Dear colleague,

The current in an unshunted latch-up pair grows as $e^{st}$, and in the charge-control model the rate $s$ is the larger root of

$$\left(s+\frac{1}{\tau_{Bn}}\right)\left(s+\frac{1}{\tau_{Bp}}\right)=\frac{1}{\tau_{Fn}\tau_{Fp}} .$$

Here $\tau_F$ is a forward transit time, $\tau_B$ is a base charge lifetime, and the subscripts $n$ and $p$ mark the npn and the pnp transistor. The root is positive exactly when the product of the current gains exceeds 1. It tends to $1/\sqrt{\tau_{Fn}\tau_{Fp}}$ when both gains grow without bound at fixed transit times. I derive these statements below, and then replace one premise to see what it does to the rate.

## Premises and conventions

**The pair.** An n-well lies in a p-type substrate. A p⁺ region in the well is the emitter of the vertical pnp, the well is its base, and the substrate is its collector. An n⁺ region in the substrate is the emitter of the lateral npn, the substrate is its base, and the well is its collector. Each base is therefore the collector of the other transistor.

**No shunts.** No current leaves the well or the substrate through a contact. The trigger has ended by $t=0$, so that no outside current enters either base afterwards.

**Forward active operation.** Both emitter junctions are forward biased, and the shared well–substrate junction is reverse biased. The supply maintains this state during the interval considered.

**Charge control.** Let $Q_n\ge 0$ be the magnitude of the excess electron charge stored in the p-type base, and $Q_p\ge 0$ that of the excess hole charge stored in the n-type base. Count collector and base currents as positive in their forward active directions: into the npn, and out of the pnp. For each transistor,

$$I_C=\frac{Q}{\tau_F},\qquad I_B=\frac{Q}{\tau_B}+\frac{dQ}{dt}.$$

The first relation says that the collector current follows the stored charge without delay. The second is a balance of majority carriers. The base is taken as neutral, so it holds as much excess majority charge as minority charge. The base current replaces the majority carriers that are lost, at the rate $Q/\tau_B$, and supplies the increase $dQ/dt$. Changes of depletion charge and the leakage of the reverse-biased junction are left out. All four times are positive constants.

In a steady state $dQ/dt=0$, so the current gain is

$$\beta=\frac{I_C}{I_B}=\frac{\tau_B}{\tau_F}.$$

## The two coupled equations

At the substrate node, the current leaving the pnp collector has one path, the base of the npn. At the well node, the current entering the npn collector has one source, the base of the pnp. Kirchhoff's current law gives

$$I_{Bn}=I_{Cp},\qquad I_{Bp}=I_{Cn}.$$

Inserting the charge-control relations yields

$$\frac{dQ_n}{dt}=-\frac{Q_n}{\tau_{Bn}}+\frac{Q_p}{\tau_{Fp}},\qquad
\frac{dQ_p}{dt}=\frac{Q_n}{\tau_{Fn}}-\frac{Q_p}{\tau_{Bp}} .$$

Each charge decays with its own lifetime and is fed by the other transistor. To shorten the algebra, define

$$r_n=\frac{1}{\tau_{Bn}},\qquad r_p=\frac{1}{\tau_{Bp}},\qquad g=\frac{1}{\sqrt{\tau_{Fn}\tau_{Fp}}}.$$

## The growth rate

The equations are linear with constant coefficients, so I look for modes in which both charges vary as $e^{st}$. Substitution gives

$$(s+r_n)Q_n=\frac{Q_p}{\tau_{Fp}},\qquad (s+r_p)Q_p=\frac{Q_n}{\tau_{Fn}} .$$

In a nonzero mode neither charge vanishes: if one did, these two equations would make the other vanish too. Multiplying the equations and dividing by $Q_nQ_p$ gives

$$(s+r_n)(s+r_p)=g^2,$$

which is the stated condition. Expanded, it reads $s^2+(r_n+r_p)s+r_nr_p-g^2=0$, with the roots

$$s_\pm=-\frac{r_n+r_p}{2}\pm\sqrt{\left(\frac{r_n-r_p}{2}\right)^2+g^2}.$$

The expression under the square root is positive. Both roots are therefore real and distinct, and the pair has no oscillating mode.

## The threshold

The root $s_-$ is negative, because both of its terms are negative. The product of the roots is the constant term of the quadratic:

$$s_+s_-=r_nr_p-g^2 .$$

Since $s_-<0$, the root $s_+$ has the sign of $g^2-r_nr_p$. From the definition of the gains,

$$\frac{g^2}{r_nr_p}=\frac{\tau_{Bn}\tau_{Bp}}{\tau_{Fn}\tau_{Fp}}=\beta_n\beta_p .$$

Hence $s_+>0$ if and only if $\beta_n\beta_p>1$. At $\beta_n\beta_p=1$ the root is zero, and below that value both modes decay.

The transit times do not enter the threshold separately from the gains, but they do set the speed above it. Dividing the quadratic by $r_nr_p$ gives

$$\tau_{Bn}\tau_{Bp}\,s^2+(\tau_{Bn}+\tau_{Bp})\,s=\beta_n\beta_p-1 .$$

As the threshold is approached from above, $s_+$ tends to zero and the quadratic term vanishes faster than the linear one. To first order in $\beta_n\beta_p-1$,

$$s_+\simeq\frac{\beta_n\beta_p-1}{\tau_{Bn}+\tau_{Bp}} .$$

The growth time $1/s_+$ therefore diverges at the threshold.

## Why a trigger excites the growing mode

The first mode equation gives the charge ratio

$$\frac{Q_p}{Q_n}=\tau_{Fp}(s+r_n).$$

For $s_+$ the bracket is

$$s_++r_n=\frac{r_n-r_p}{2}+\sqrt{\left(\frac{r_n-r_p}{2}\right)^2+g^2}>0,$$

since the root exceeds the magnitude of the first term. In the growing mode both charges thus have the same sign.

To find how much of this mode a trigger leaves behind, form the combination

$$Y=Q_n+\tau_{Fn}(s_++r_n)\,Q_p .$$

Differentiate it and insert the coupled equations. The coefficient of $Q_n$ becomes $-r_n+(s_++r_n)=s_+$. The coefficient of $Q_p$ becomes

$$\frac{1}{\tau_{Fp}}-r_p\tau_{Fn}(s_++r_n).$$

The growth condition allows $1/\tau_{Fp}$ to be written as $\tau_{Fn}(s_++r_n)(s_++r_p)$. The coefficient is then $s_+\tau_{Fn}(s_++r_n)$, and so

$$\frac{dY}{dt}=s_+Y .$$

In the $s_-$ mode, $Y$ would have to vary both as $e^{s_-t}$ and as $e^{s_+t}$. It must therefore be zero there, and $Y$ measures the growing mode alone. If that mode has $Q_n=Ce^{s_+t}$, its charge ratio gives $Y=C\left[1+(s_++r_n)^2/g^2\right]e^{s_+t}$, and hence

$$C=\frac{Q_n(0)+\tau_{Fn}(s_++r_n)Q_p(0)}{1+(s_++r_n)^2/g^2}.$$

Any trigger that leaves nonnegative charges, not both zero, gives $C>0$. Above the threshold, every such trigger starts regenerative growth within this model.

The supply current is the pnp emitter current, which is the sum of its base and collector currents. By the node equations,

$$I=I_{Bp}+I_{Cp}=\frac{Q_n}{\tau_{Fn}}+\frac{Q_p}{\tau_{Fp}} .$$

Once the $s_-$ part has decayed relative to the growing part, the slope of $\ln I$ against time is $s_+$. That slope is the quantity to read from your current trace, as long as the premises hold.

## The limit of high gains

Bounds on $s_+$ give the limit directly. The square root in $s_+$ is at least $g$, so $s_+\ge g-(r_n+r_p)/2$. For $s_+>0$, both factors in the growth condition exceed $s_+$, so $s_+^2<g^2$. Together, above the threshold,

$$g-\frac{r_n+r_p}{2}\le s_+<g .$$

At fixed transit times, $r_n=1/(\beta_n\tau_{Fn})$ and $r_p=1/(\beta_p\tau_{Fp})$ vanish when both gains tend to infinity. The bounds then close on

$$s_+\to g=\frac{1}{\sqrt{\tau_{Fn}\tau_{Fp}}} .$$

The limiting growth time is the geometric mean of the two transit times. One turn around the loop contains two integrations of charge, one in each base, which is why the product of the times appears under a square root.

The same bounds show what "high" means for each gain. Dividing by $g$ gives

$$1-\frac{s_+}{g}\le\frac12\left[\frac{1}{\beta_n}\sqrt{\frac{\tau_{Fp}}{\tau_{Fn}}}+\frac{1}{\beta_p}\sqrt{\frac{\tau_{Fn}}{\tau_{Fp}}}\right].$$

The shortfall is small when $\beta_n\gg\sqrt{\tau_{Fp}/\tau_{Fn}}$ and $\beta_p\gg\sqrt{\tau_{Fn}/\tau_{Fp}}$. With a slow npn and a fast pnp, the stricter demand falls on the gain of the pnp.

Both gains have to grow. If $\beta_n\to\infty$ while $\beta_p$ stays fixed, $r_n$ vanishes but $r_p$ does not, and the rate tends to $-r_p/2+\sqrt{r_p^2/4+g^2}$, which is smaller than $g$.

## What a delayed collector current changes

The relation $I_C=Q/\tau_F$ lets the collector respond at once, even when the charge grows appreciably within one transit time. A diffusing base shows what this premise does to the rate.

Take a uniform base of width $W$ with minority diffusivity $D$, low injection and no drift. Let all base current losses be recombination in the base with lifetime $\tau_B$, and define $\tau_F=W^2/(2D)$. For a density $N(x)e^{st}$ with $s>0$, the continuity equation is

$$D\,N''=\left(s+\frac{1}{\tau_B}\right)N .$$

The reverse-biased collector imposes $N(W)=0$. With the density $N_0$ at the emitter edge, the solution is

$$N(x)=N_0\frac{\sinh k(W-x)}{\sinh kW},\qquad k^2=\frac{s+1/\tau_B}{D}.$$

The currents at the two edges are proportional to $-N'(0)$ and $-N'(W)$, so $I_E/I_C=\cosh kW$. The base current is the difference $I_E-I_C$, which gives

$$\frac{I_B}{I_C}=\cosh kW-1 .$$

Now set $x=\tau_F(s+1/\tau_B)$ for each transistor, so that $kW=\sqrt{2x}$. From here on $x$ denotes this number and no longer the position. The diffusing base has

$$\frac{I_B}{I_C}=G(x)=\cosh\sqrt{2x}-1=\sum_{m=1}^{\infty}\frac{(2x)^m}{(2m)!}=x+\frac{x^2}{6}+\dots,$$

whereas charge control has $I_B/I_C=x$, the first term of this series.

In either model the node equations require $(I_{Bn}/I_{Cn})(I_{Bp}/I_{Cp})=1$. The growth conditions are therefore

$$x_nx_p=1\quad\text{(charge control)},\qquad G(x_n)\,G(x_p)=1\quad\text{(diffusion)} .$$

All terms of the series are positive, so $G(x)>x$ for $x>0$. Suppose the diffusion condition has a positive real root $s_d$. At that root $x_nx_p<G(x_n)G(x_p)=1$. Since $x_nx_p$ increases with $s$ and reaches 1 at $s_+$, it follows that

$$s_d<s_+ .$$

For the same $\tau_F$ and $\tau_B$, the charge-control rate is thus an upper bound on the real growth rate of the diffusing pair. The correction factor to $I_B/I_C$ of each transistor is $G(x)/x=1+x/6+\dots$.

## Numerical illustration

Take a model pair with a vertical pnp of transit time $\tau_{Fp}=$ 0.5 ns and a lateral npn of transit time $\tau_{Fn}=$ 10 ns. I assume the gains $\beta_p=$ 50 and $\beta_n=$ 5. The results belong to this model pair.

The lifetimes follow from $\tau_B=\beta\tau_F$: $\tau_{Bn}=$ 50 ns and $\tau_{Bp}=$ 25 ns. The gain product is 250, which lies above the threshold. The formula for $s_+$ then gives:

| Quantity | Value |
|---|---|
| Growth rate $s_+$ | 0.417 ns⁻¹ |
| Growth time $1/s_+$ | 2.40 ns |
| Time for tenfold growth, $\ln 10/s_+$ | 5.52 ns |
| High-gain growth time $\sqrt{\tau_{Fn}\tau_{Fp}}$ | 2.24 ns |
| Charge ratio $Q_p/Q_n$ | 0.219 |
| Collector current ratio $I_{Cp}/I_{Cn}$ | 4.37 |

Most of the charge sits in the slow npn, while the fast pnp carries the larger collector current.

The growth rate rises through zero at the threshold and then levels off towards the high-gain limit $g=$ 0.447 ns⁻¹. The curve shows the charge-control root $s_+$ against a common gain $\beta_n=\beta_p=\beta$, with the transit times held at $\tau_{Fn}=$ 10 ns and $\tau_{Fp}=$ 0.5 ns.

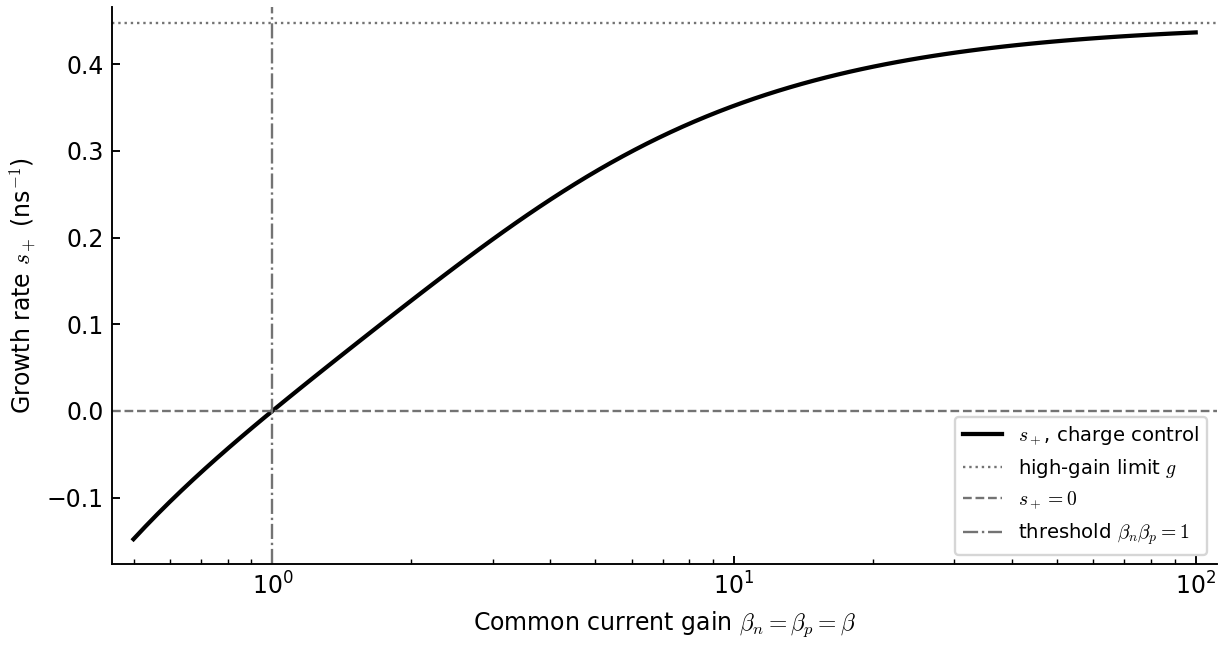

The growth time is shorter than the npn transit time: $s_+\tau_{Fn}=$ 4.17. The delay of the npn collector current therefore matters here. Solving $G(x_n)G(x_p)=1$ with the same times gives $s_d=$ 0.310 ns⁻¹, a growth time of 3.23 ns. This is 0.742 of the charge-control rate, in accordance with the bound. 